## Question

On a 300 mm wafer every die carries one SRAM macro, and the minimum operating voltage of each macro is measured. Let $V_0$ be the value for a die away from the wafer edge and let $V_1,\dots,V_m$ be the values for its $m\ge 1$ chosen neighbours. The premises are:

1. All $m+1$ voltages have the same known mean $\mu$ and the same variance $\sigma^2>0$.
2. Each neighbour has correlation $r$ with the centre die: $\operatorname{Cov}(V_0,V_i)=r\sigma^2$ for $i\ge 1$.
3. Any two different neighbours have correlation $q$: $\operatorname{Cov}(V_i,V_j)=q\sigma^2$ for $i\ne j$, both at least 1.
4. The quantity
$$v=\frac{1+(m-1)q}{m}$$
is positive.

The parameters $r$, $q$ and $\sigma$ are population values and are taken as known. The neighbourhood mean is $M=\frac1m\sum_{i=1}^m V_i$. An equal-weight prediction has the form $\hat V=a+bM$, its residual is $e=V_0-\hat V$, and "best" means smallest mean squared residual $\mathrm E[e^2]$.

**(a)** Find $\operatorname{Var}(M)$ and $\operatorname{Cov}(V_0,M)$.

**(b)** Find the best equal-weight prediction and its residual variance.

**(c)** Show that unequal weights cannot give a smaller residual variance.

**(d)** Find when simple subtraction of the neighbourhood mean, $V_0-M$, has a smaller variance than $V_0$.

**(e)** Relate the residual variance to the escape probability of a screen for defective macros.

**(f)** Evaluate the results for two model wafers.

## Solution

### (a) Moments of the neighbourhood mean

The variance of a sum is the sum of all entries of its covariance matrix. Among the $m^2$ ordered pairs of neighbours, $m$ pair a die with itself and contribute $\sigma^2$ each. The other $m(m-1)$ contribute $q\sigma^2$ each. Hence
$$\operatorname{Var}(M)=\frac{1}{m^2}\left[m\sigma^2+m(m-1)q\sigma^2\right]=\sigma^2\,\frac{1+(m-1)q}{m}=\sigma^2v. \tag{1}$$

Covariance is linear in each argument, so
$$\operatorname{Cov}(V_0,M)=\frac1m\sum_{i=1}^m r\sigma^2=r\sigma^2. \tag{2}$$

The Cauchy–Schwarz inequality, $\operatorname{Cov}(V_0,M)^2\le\operatorname{Var}(V_0)\operatorname{Var}(M)$, now gives $r^2\le v$. The three parameters $m$, $r$ and $q$ therefore cannot be chosen independently of one another.

### (b) Best equal-weight prediction

The mean squared residual splits into a squared mean and a variance:
$$\mathrm E[e^2]=\left(\mathrm E[e]\right)^2+\operatorname{Var}(e),\qquad \mathrm E[e]=\mu-a-b\mu .$$

The constant $a$ does not enter the variance. For any $b$, the choice $a=(1-b)\mu$ makes the first term zero, which is its smallest possible value. It remains to minimise the variance over $b$. From (1) and (2),
$$\operatorname{Var}(e)=\operatorname{Var}(V_0)-2b\operatorname{Cov}(V_0,M)+b^2\operatorname{Var}(M)=\sigma^2\left(1-2br+b^2v\right). \tag{3}$$

Since $v>0$, the square can be completed:
$$\operatorname{Var}(e)=\sigma^2\left[1-\frac{r^2}{v}+v\left(b-\frac rv\right)^2\right]. \tag{4}$$

The last term is non-negative and vanishes at one value of $b$,
$$b^*=\frac rv=\frac{mr}{1+(m-1)q}. \tag{5}$$

The best prediction is therefore
$$\hat V=\mu+b^*(M-\mu),$$
and its residual variance is
$$\boxed{\;\sigma_*^2=\sigma^2\left(1-\frac{m\,r^2}{1+(m-1)q}\right)\;} \tag{6}$$

The bound $r^2\le v$ from part (a) ensures $\sigma_*^2\ge 0$. For every $r\ne 0$ the residual variance is below $\sigma^2$.

### (c) Unequal weights

Let the prediction be $a+\sum_i w_iV_i$ with arbitrary real weights, and write $s=\sum_i w_i$. The constant $a$ again removes the mean of the residual without changing its variance. The variance of the weighted sum, divided by $\sigma^2$, is
$$\sum_i w_i^2+q\sum_{i\ne j}w_iw_j=\sum_i w_i^2+q\left(s^2-\sum_i w_i^2\right)=(1-q)\sum_i w_i^2+qs^2 .$$

The covariance of the weighted sum with $V_0$ is $rs\sigma^2$. Therefore
$$\frac{\operatorname{Var}(e)}{\sigma^2}=1-2rs+(1-q)\sum_i w_i^2+qs^2. \tag{7}$$

The Cauchy–Schwarz inequality gives $\sum_i w_i^2\ge s^2/m$, with equality when all weights equal $s/m$. For $m\ge2$ the factor $1-q$ is non-negative because $q$ is a correlation. Hence
$$\frac{\operatorname{Var}(e)}{\sigma^2}\ge 1-2rs+s^2\left(\frac{1-q}{m}+q\right)=1-2rs+s^2v. \tag{8}$$

For $m=1$ there is a single weight, and (7) equals the right side of (8) directly. The right side of (8) is expression (3) with $b=s$, divided by $\sigma^2$. By (4) it is at least $1-r^2/v$. Thus no linear prediction from these neighbours has a residual variance below (6).

### (d) Simple mean subtraction

Simple subtraction is the case $a=0$, $b=1$. Its residual has mean $\mu-\mu=0$ for any $\mu$, and (3) gives its variance:
$$\sigma_{\text{sub}}^2=\sigma^2\left(1-2r+v\right). \tag{9}$$

This is smaller than $\sigma^2$ if and only if $v<2r$, that is,
$$\boxed{\;r>\frac{1+(m-1)q}{2m}\;} \tag{10}$$

At equality the variance is unchanged. Below the threshold, subtraction increases the variance, because the variance $\sigma^2v$ brought in by $M$ exceeds the reduction $2r\sigma^2$ from the covariance.

Setting $b=1$ in (4) gives the penalty for not fitting the coefficient:
$$\sigma_{\text{sub}}^2-\sigma_*^2=\sigma^2\,\frac{(v-r)^2}{v}. \tag{11}$$

The penalty is zero if and only if $r=v$, which is the condition $b^*=1$. In the interval $0<r<v/2$, simple subtraction increases the variance while the fitted coefficient still reduces it.

The comparison of simple subtraction (9) with the fitted coefficient (6) is plotted against $r$ for $m=4$ and an assumed $q=$ 0.1, which fix $v=$ 0.325. The curve for simple subtraction starts above the variance of $V_0$ and falls below it only beyond $r=v/2=$ 0.163. It touches the curve for the fitted coefficient at $r=v$ and lies above it everywhere else.

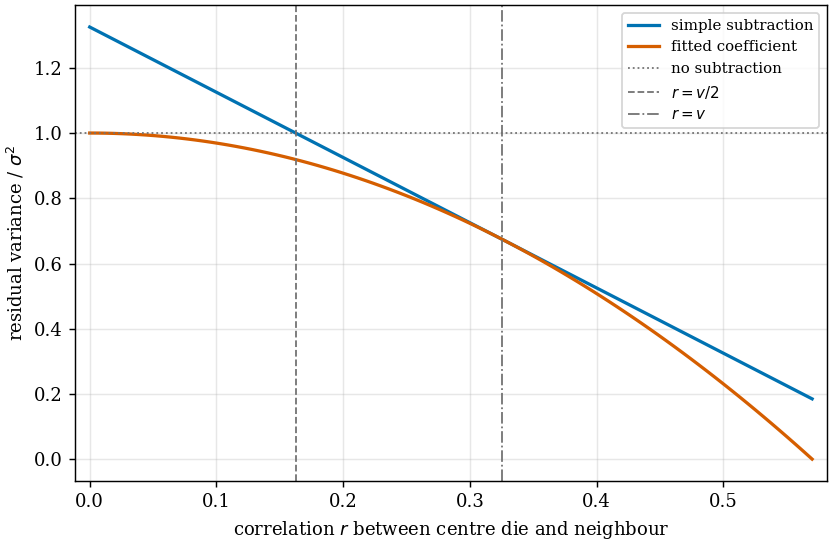

### (e) Consequence for escapes

Three further premises define the screen:

- The voltages of defect-free macros are jointly normal.
- A defect in the centre macro adds a fixed shift $\delta>0$ to $V_0$ and changes nothing else.
- A macro is rejected when its residual exceeds $ks$, where $s>0$ is the standard deviation of the defect-free residual and $k$ is fixed.

A linear combination of jointly normal variables is normal. The defect-free residual therefore has a normal distribution with mean zero and standard deviation $s$. With $\Phi$ the standard normal distribution function, the probability of rejecting a defect-free macro is
$$P_{\text{false}}=1-\Phi(k)=\Phi(-k),$$
which does not depend on $s$. Screens with the same $k$ are thus compared at equal false rejection.

The residual of a defective macro has mean $\delta$ and the same standard deviation $s$. The macro escapes if this residual does not exceed $ks$:
$$P_{\text{esc}}=\Phi\!\left(\frac{ks-\delta}{s}\right)=\Phi\!\left(k-\frac{\delta}{s}\right). \tag{12}$$

Differentiation gives
$$\frac{dP_{\text{esc}}}{ds}=\frac{\delta}{s^2}\,\frac{1}{\sqrt{2\pi}}\exp\!\left[-\frac12\left(k-\frac{\delta}{s}\right)^2\right]>0 .$$

A smaller residual variance therefore means fewer escapes at the same false rejection. Condition (10) is also the condition under which simple subtraction lowers the escape probability relative to a screen on $V_0-\mu$, provided $\sigma_{\text{sub}}>0$.

### (f) Numerical illustration

Take the $m=4$ neighbours that share an edge with the centre die. Both model wafers have an assumed standard deviation $\sigma=$ 20 mV and an assumed defect shift $\delta=$ 60 mV. The rejection limit is set by $k=$ 3. The assumed correlations are:

- Wafer A: $r=$ 0.6, $q=$ 0.4.
- Wafer B: $r=$ 0.15, $q=$ 0.1.

For $m=4$, $v=(1+3q)/4$. The threshold in (10) is $v/2$, and the fitted coefficient is $b^*=r/v$. Equations (6), (9) and (12) then give the remaining rows.

| Quantity | Wafer A | Wafer B |
|---|---|---|
| $v$ | 0.550 | 0.325 |
| Threshold $v/2$ for $r$ | 0.275 | 0.163 |
| Fitted coefficient $b^*$ | 1.09 | 0.462 |
| $\sigma_*^2/\sigma^2$, fitted | 0.345 | 0.931 |
| $\sigma_{\text{sub}}^2/\sigma^2$, simple subtraction | 0.350 | 1.02 |
| $\sigma_*$ (mV) | 11.8 | 19.3 |
| $\sigma_{\text{sub}}$ (mV) | 11.8 | 20.2 |
| Escape probability, screen on $V_0-\mu$ | 0.500 | 0.500 |
| Escape probability, simple subtraction | 0.0192 | 0.515 |
| Escape probability, fitted | 0.0177 | 0.456 |

The probability of rejecting a defect-free macro is 0.00135 for every screen in the table.

On wafer A, $r$ lies above the threshold, so both neighbourhood screens lower the escape probability. On wafer B, $r$ lies below the threshold: simple subtraction raises the escape probability from 0.500 to 0.515, whereas the fitted coefficient lowers it to 0.456.